# Capture through a trapezoidal barrier: the parabolic-band assumption

The tunnelling capture time of an oxide trap contains an effective mass, which describes the curvature of the oxide conduction band at its edge. The tunnelling electron lies below that edge by as much as the full barrier height. Using the mass there assumes that the band's parabola can be continued that far into the gap. We locate this assumption, derive the first correction to it, and evaluate the correction for a model of SiO₂ on 4H-SiC.

## Where the assumption enters

Let $z$ be the distance into the oxide from the semiconductor interface, with the trap at $z=x$. The barrier height $\phi$ is an energy, $q$ is the elementary charge, and the oxide field $F>0$ lowers the barrier with depth. The electron lies below the local oxide conduction band edge by

$$U(z)=\phi-qFz,\qquad U_x\equiv U(x)=\phi-qFx .$$

The capture time rests on four premises.

1. Electrons arrive at the energy of the semiconductor conduction band edge and keep that energy up to the trap.
2. The interface is abrupt, the field is uniform, and no image potential acts. The barrier is trapezoidal: $qFx<\phi$.
3. The Shockley-Read-Hall capture rate of an empty trap is $nv\sigma$ times the WKB tunnelling factor $e^{-S}$. Here $n$ is the electron density at the interface, $v$ the thermal velocity and $\sigma$ the capture cross-section, which absorbs all remaining factors. The product $nv\sigma$ is held fixed throughout.
4. The oxide band is parabolic, $\varepsilon=\hbar^2k^2/2m$, with $\varepsilon$ measured from its edge, wave number $k$ and band-edge mass $m$. This holds inside the gap as well.

Inside the gap the wave number is imaginary, $k=i\kappa$, and the wave function decays at the rate $\kappa$. With $dU=-qF\,dz$, the first three premises give

$$\tau_c=\frac{e^{S}}{nv\sigma},\qquad S=2\int_0^x\kappa\,dz=\frac{2}{qF}\int_{U_x}^{\phi}\kappa(U)\,dU. \tag{1}$$

Premise 4 enters at the next step, the choice of $\kappa(U)$. Setting $\varepsilon=-U$ in the parabola gives $\kappa_p(U)=\sqrt{2mU}/\hbar$, and the integral becomes

$$\tau_{c0}=\frac{e^{S_0}}{nv\sigma},\qquad S_0=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-U_x^{3/2}\right]. \tag{2}$$

As $F\to0$ the bracket tends to $\tfrac32\phi^{1/2}qFx$, so the exponential tends to $e^{2\kappa_0x}$, with $\kappa_0=\sqrt{2m\phi}/\hbar$.

## Dropping the assumption

The rate $\kappa_p$ keeps growing as the electron moves deeper into the gap, because a single parabola contains no valence band. We replace premise 4 by a two-band model: a conduction band and a valence band, separated by the oxide gap $E_g$ and coupled linearly in $k$,

$$H=\begin{pmatrix}0&\hbar Pk\\ \hbar Pk&-E_g\end{pmatrix}.$$

The constant $P$ has the dimension of a velocity. The condition $\det(H-\varepsilon)=0$ reads

$$\varepsilon(\varepsilon+E_g)=\hbar^2P^2k^2 .$$

For $|\varepsilon|\ll E_g$ this reduces to $\varepsilon=\hbar^2P^2k^2/E_g$. Choosing $P^2=E_g/2m$ therefore gives the same band-edge mass as before, and $E_g$ is the one new parameter. Inserting $\varepsilon=-U$ and $k=i\kappa$ gives

$$\kappa(U)=\kappa_p(U)\sqrt{1-u},\qquad u=\frac{U}{E_g}. \tag{3}$$

The decay rate now vanishes at both band edges and peaks at midgap. For $0<U<E_g$ it is smaller than $\kappa_p$, so at a given band-edge mass the parabolic formula overestimates the capture time.

## The first correction

Expand $\sqrt{1-u}$ to first order, as $1-u/2$. Equation (1) then gives $S\approx S_0-S_1$, where

$$S_1=\frac{\sqrt{2m}}{\hbar qFE_g}\int_{U_x}^{\phi}U^{3/2}\,dU=\frac{2\sqrt{2m}}{5\hbar qFE_g}\left[\phi^{5/2}-U_x^{5/2}\right]. \tag{4}$$

The corrected capture time is

$$\tau_c\approx\tau_{c0}\,e^{-S_1}. \tag{5}$$

This holds to first order in $\phi/E_g$ in the exponent, under premises 1 to 3 and the two-band model, for $qFx<\phi<E_g$.

As $F\to0$, $S_1$ tends to $\kappa_0x\,\phi/E_g$, which is the fraction $\phi/2E_g$ of the parabolic exponent. The error in the capture time depends on $S_1$ itself. In this limit, an accurate parabolic capture time thus requires $\kappa_0x\,\phi/E_g\ll1$. When $\kappa_0x>1$, that is a stricter condition than $\phi\ll E_g$.

## What the first correction leaves out

With $s=\sqrt{1-u}$, the expansion and its remainder form the identity

$$\sqrt{1-u}=1-\frac u2-\frac u2\,\frac{1-s}{1+s}.$$

The last term is the first-order term multiplied by $(1-s)/(1+s)$. This factor is positive and rises with $u$, so along the tunnelling path it is largest at the interface. Integrating over the path bounds the remainder $R=S_0-S_1-S$:

$$0<R<S_1\,\frac{1-s_0}{1+s_0},\qquad s_0=\sqrt{1-\phi/E_g}. \tag{6}$$

The two-band integral can also be done in closed form. Substituting $U=E_g\sin^2\theta$ turns $\sqrt{U(1-u)}\,dU$ into $\tfrac14E_g^{3/2}(1-\cos4\theta)\,d\theta$, so that

$$S=\frac{\sqrt{2m}\,E_g^{3/2}}{8\hbar qF}\Big[4\theta-\sin4\theta\Big]_{\theta_x}^{\theta_0}, \tag{7}$$

with $\theta_0=\arcsin\sqrt{\phi/E_g}$ and $\theta_x=\arcsin\sqrt{U_x/E_g}$.

## Size of the correction

Take a trap 1 nm deep in an oxide field of 4 MV/cm. We represent SiO₂ on 4H-SiC by a model stack with these assumed parameters:

- barrier height $\phi$ = 2.7 eV;
- oxide gap $E_g$ = 9 eV;
- band-edge mass $m$ of 0.5 free-electron masses;
- $n$ = 10¹⁹ cm⁻³, $v$ = 10⁷ cm/s and $\sigma$ = 10⁻¹⁵ cm².

All results below belong to this model. The ratios of capture times are independent of $nv\sigma$.

The barrier falls by 0.400 eV to $U_x$ = 2.30 eV at the trap, so it is trapezoidal. The expansion parameter $u$ runs from 0.300 at the interface to 0.256 at the trap.

| Treatment | Exponent | Capture time (ns) | $\tau_{c0}$ divided by capture time |
|---|---|---|---|
| Parabolic band, Eq. (2) | 11.45 | 942 | 1 |
| First correction, Eq. (5) | 9.86 | 192 | 4.92 |
| Full two-band model, Eq. (7) | 9.73 | 168 | 5.60 |

The first correction is $S_1$ = 1.59. It lowers the exponent by 14% and **shortens the capture time by a factor of 4.9**.

The remainder is $R$ = 0.130, below the bound of 0.142 from Eq. (6). The first correction thus supplies 92% of the full change in the exponent.

The trap depth $x$ is varied in the plot of $\tau_{c0}$ divided by the capture time, at fixed $F$ = 4 MV/cm, $\phi$ = 2.7 eV, $E_g$ = 9 eV and $m$ = 0.5 free-electron masses. The factor by which the parabolic band overestimates the capture time grows roughly exponentially with depth, although $\phi/E_g$ stays at 0.300. The full two-band result lies between the first correction and the upper bound that follows from Eq. (6), and the first correction supplies most of the change in the exponent at every depth shown.

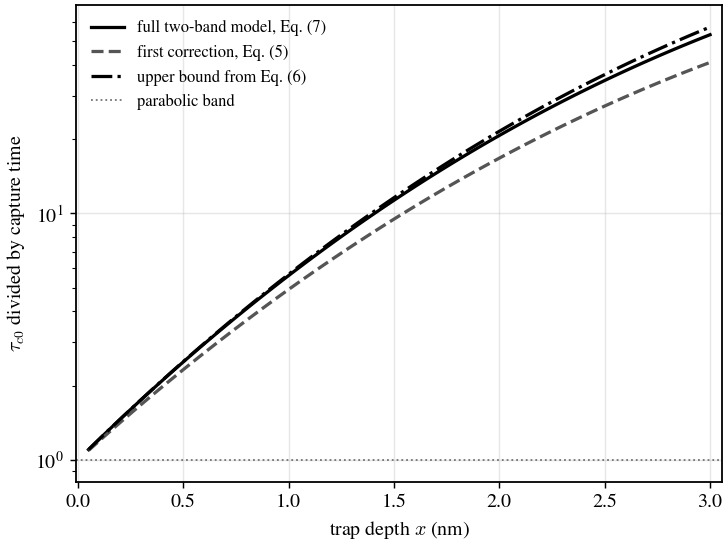

## Consequences for extraction and projection

**Trap depth.** Suppose a capture time that obeys the two-band model is interpreted with Eq. (2) and the band-edge mass. Solving $S_0=S$ for the depth gives the apparent value

$$x_{\mathrm{app}}=\frac{\phi}{qF}\left[1-\left(1-\frac{3qFS}{4\kappa_0\phi}\right)^{2/3}\right].$$

The trap at 1 nm then appears to lie at 0.844 nm.

**A fitted mass.** Since $S_0\propto\sqrt m$, Eq. (2) reproduces the two-band capture time at one field and depth if $m$ is replaced by

$$m_{\mathrm{fit}}=m\,(S/S_0)^2 .$$

Here $m_{\mathrm{fit}}$ is 0.361 free-electron masses, against the band-edge value of 0.5.

**Field dependence.** To see whether the fitted mass also reproduces the slope, differentiate Eq. (1). The field appears in the prefactor and in the lower limit $U_x$, which gives, at fixed $nv\sigma$,

$$g\equiv-\frac{\partial\ln\tau_c}{\partial\ln F}=S-2\kappa(U_x)\,x .$$

This field sensitivity is 0.465 for the parabolic band, 0.395 for the parabolic band with the fitted mass, and 0.250 for the two-band model.

The mismatch follows from Eq. (3). The valence band multiplies $\kappa$ by $\sqrt{1-u}$, but it multiplies the slope $d\kappa/dU$ by the smaller factor $(1-2u)/\sqrt{1-u}$. A change of mass multiplies both by the same factor, so it cannot match both at once. Calibrated at 4 MV/cm and projected to 2 MV/cm, the formula with the fitted mass overestimates the two-band capture time by 7.8%.